# Can the first monolayer stay in register? A misfit limit for a GaAs-on-Si model

## Problem

The first GaAs monolayer bonded covalently to Si is represented by a one-dimensional chain. Each chain unit stands for one surface repeat of the layer. Neighbouring units are joined by springs of constant $K$ and natural length $a$. The rigid substrate has period $b$ and gives each unit the energy

$$V(x)=\frac{W}{2}\left[1-\cos\frac{2\pi x}{b}\right],$$

so $W$ is the height from minimum to maximum, per unit. The misfit is $f=(a-b)/b$, which is positive for a layer compressed into register.

All parameters below are assumed values of the model, and the results belong to the model.

| Quantity | Assumed value |
|---|---|
| Spring constant $K$ | 30 N/m |
| Substrate period $b$ | 0.4 nm |
| Misfit $f$ | 0.04 |
| Strong, covalent interface: $W$ | 1 eV |
| Weak, van der Waals interface: $W$ | 10 meV |

1. Derive the largest misfit $f_c$ at which the commensurate state, with one unit in every well, has the lowest energy in the continuum description.
2. Decide whether each interface keeps the layer in register.
3. Find the smallest $W$ that holds the given misfit.
4. Check that the decisions survive when the chain is treated as discrete.

Temperature is left out: states are compared by energy. The section of chain considered is long, and both its end units sit in potential minima.

## Solution

### Step 1: Energy relative to the commensurate state

Write the position of unit $n$ as $x_n=b(n+\xi_n)$. The dimensionless $\xi_n$ is zero throughout the commensurate state. With $a=b(1+f)$, one spring stores

$$\frac K2(x_{n+1}-x_n-a)^2=\frac{Kb^2}{2}(\xi_{n+1}-\xi_n-f)^2 .$$

Expand the square and subtract the commensurate energy $Kb^2f^2/2$ per spring. The terms linear in $f$ telescope along the chain. If $\xi$ changes from 0 to an integer $p$ across the section, then

$$\Delta E=\sum_n\left[\frac{Kb^2}{2}(\xi_{n+1}-\xi_n)^2+W\sin^2(\pi\xi_n)\right]-Kb^2f\,p .$$

Here $\frac12[1-\cos(2\pi\xi)]=\sin^2(\pi\xi)$ was used. A change $p=1$ is a misfit wall: one substrate well is left without a unit, which gives a compressed layer room to expand.

### Step 2: Cost of a wall

In the continuum description, $n$ becomes a continuous variable, the difference becomes $\xi'=d\xi/dn$, and the sum becomes an integral. For any two non-negative numbers, $A+B\ge2\sqrt{AB}$. Therefore

$$\frac{Kb^2}{2}\xi'^2+W\sin^2(\pi\xi)\ \ge\ \sqrt{2WKb^2}\;|\sin(\pi\xi)|\,|\xi'| .$$

Integrating over $n$ turns the right side into an integral over $\xi$. Each period crossed contributes at least

$$E_w=\sqrt{2WKb^2}\int_0^1\sin(\pi\xi)\,d\xi=\frac2\pi\sqrt{2WKb^2}.$$

Equality holds for a single wall that obeys

$$\xi'=s\sin(\pi\xi),\qquad s=\sqrt{\frac{2W}{Kb^2}},\qquad \xi(n)=\frac2\pi\arctan e^{\pi s n}.$$

Thus $E_w$ is the creation energy of one wall in a long chain, before the misfit term is included. The largest slope is $s$, so $1/s$ measures the wall width in chain units.

### Step 3: The misfit limit

For $f\ge0$, the inequality gives

$$\Delta E\ge |p|\,(E_w-Kb^2f).$$

If $Kb^2f<E_w$, every state with walls lies above the commensurate state. If $Kb^2f>E_w$, a single wall already lowers the energy. The limit is therefore

$$\boxed{f_c=\frac{E_w}{Kb^2}=\frac2\pi\sqrt{\frac{2W}{Kb^2}}}$$

For a layer under tension, reversing the signs of $f$ and $p$ gives the same limit for $|f|$.

### Step 4: Numbers for the two interfaces

The elastic energy scale is

$$Kb^2=(30\ \mathrm{N/m})(0.4\ \mathrm{nm})^2=4.80 × 10⁻¹⁸\ \mathrm{J}=30.0\ \mathrm{eV}.$$

For the strong interface,

$$f_c=\frac2\pi\sqrt{\frac{2(1\ \mathrm{eV})}{30.0\ \mathrm{eV}}}=0.164.$$

The weak interface follows in the same way. The net energy of one wall is $\Delta E_1=Kb^2(f_c-f)$.

| Quantity | Strong interface | Weak interface |
|---|---|---|
| Limit $f_c$ | 0.164 | 0.0164 |
| Wall width $1/s$, in chain units | 3.87 | 38.7 |
| Creation energy $E_w$ | 4.93 eV | 0.493 eV |
| Net wall energy $\Delta E_1$ | 3.73 eV | −0.706 eV |

The given misfit of 0.04 lies below the strong-interface limit, so the covalently bonded model monolayer has its lowest energy in register. It lies above the weak-interface limit, so there a wall lowers the energy. With the weak interface, the lowest-energy state of the first layer is already relaxed by misfit walls.

### Step 5: Smallest sufficient corrugation

Setting $f_c=f$ and solving for $W$ gives

$$W_{\min}=\frac{\pi^2}{8}Kb^2f^2=\frac{\pi^2}{8}(30.0\ \mathrm{eV})(0.04)^2=59.1\ \mathrm{meV}.$$

The strong interface exceeds this value and the weak one falls short of it. At fixed $K$ and $b$, doubling the misfit requires four times the corrugation.

The plot below shows the continuum limit $f_c$ against $W$ for $K=30$ N/m and $b=0.4$ nm, with both interfaces marked at the assumed misfit. The weak interface lies above the curve, where walls lower the energy, and the strong one lies below it, where the layer stays in register. The horizontal line of the assumed misfit crosses the curve at $W_{\min}$.

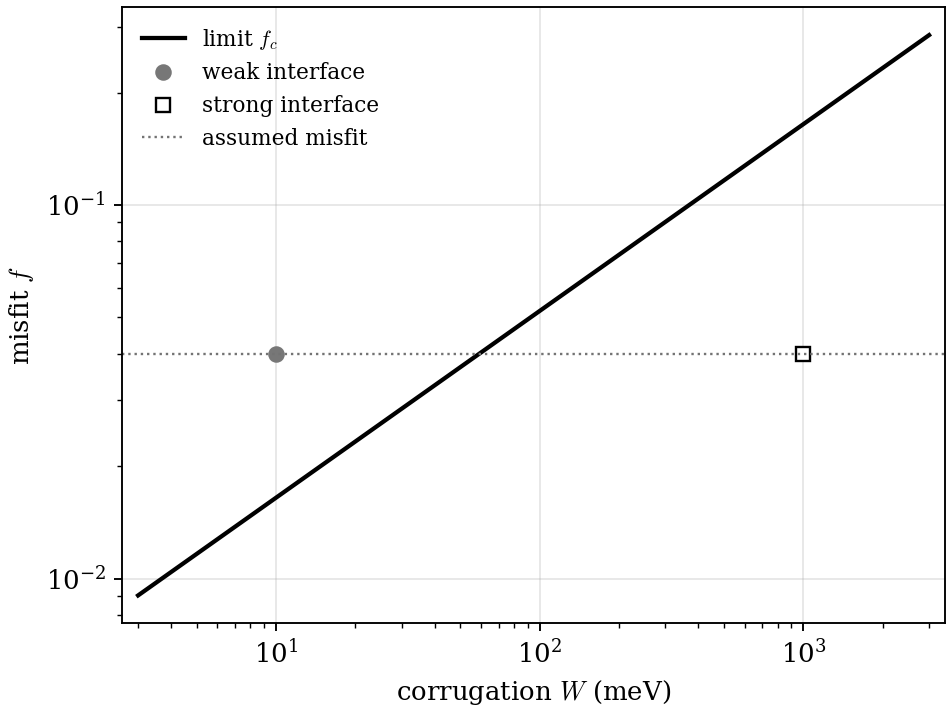

### Step 6: Check for the discrete chain

Let $F_c$ be the corresponding limit for the discrete sum of Step 1. It can be enclosed from both sides.

**Upper bound.** Place the units on the continuum wall profile at $n+\theta$, with a common shift $\theta$. By the Cauchy–Schwarz inequality, each squared difference is at most the integral of $\xi'^2$ over that interval. The potential sum, averaged over $\theta$ from 0 to 1, equals the continuum integral. Some shift therefore gives a discrete wall energy no greater than $E_w$, and $F_c\le f_c$.

**Lower bound.** Join the discrete values $\xi_n$ by straight lines. The spring sum then equals its integral. The potential sum is a trapezoidal sum, because $W\sin^2(\pi\xi)$ vanishes at both ends. On an interval with difference $\delta=\xi_{n+1}-\xi_n$, the trapezoidal value minus the integral is $\delta^2/12$ times the second derivative of the potential at some intermediate $\xi$. That derivative is $2\pi^2W\cos(2\pi\xi)\ge-2\pi^2W$, so the sum falls below the integral by at most $\pi^2W\delta^2/6$. This deficit can be absorbed by replacing $Kb^2$ in the spring term by $Kb^2-\pi^2W/3$. Repeating Step 2 yields, for $\pi^2W<3Kb^2$,

$$f_c\sqrt{1-\frac{\pi^2W}{3Kb^2}}\ \le\ F_c\ \le\ f_c .$$

For the strong interface, $F_c$ lies between 0.155 and 0.164. The given misfit is below even the lower bound, so the layer stays in register. For the weak interface, the misfit exceeds the upper bound 0.0164, so walls still lower the energy. Both decisions hold for the discrete chain.

## Answer

The commensurate limit is $f_c=(2/\pi)\sqrt{2W/(Kb^2)}$. At the assumed misfit of 0.04, the strong interface, with $f_c=0.164$, holds the first monolayer in register. The weak interface, with $f_c=0.0164$, favours relaxation from the first layer. The continuum threshold between the two outcomes is $W_{\min}=59.1$ meV per surface repeat.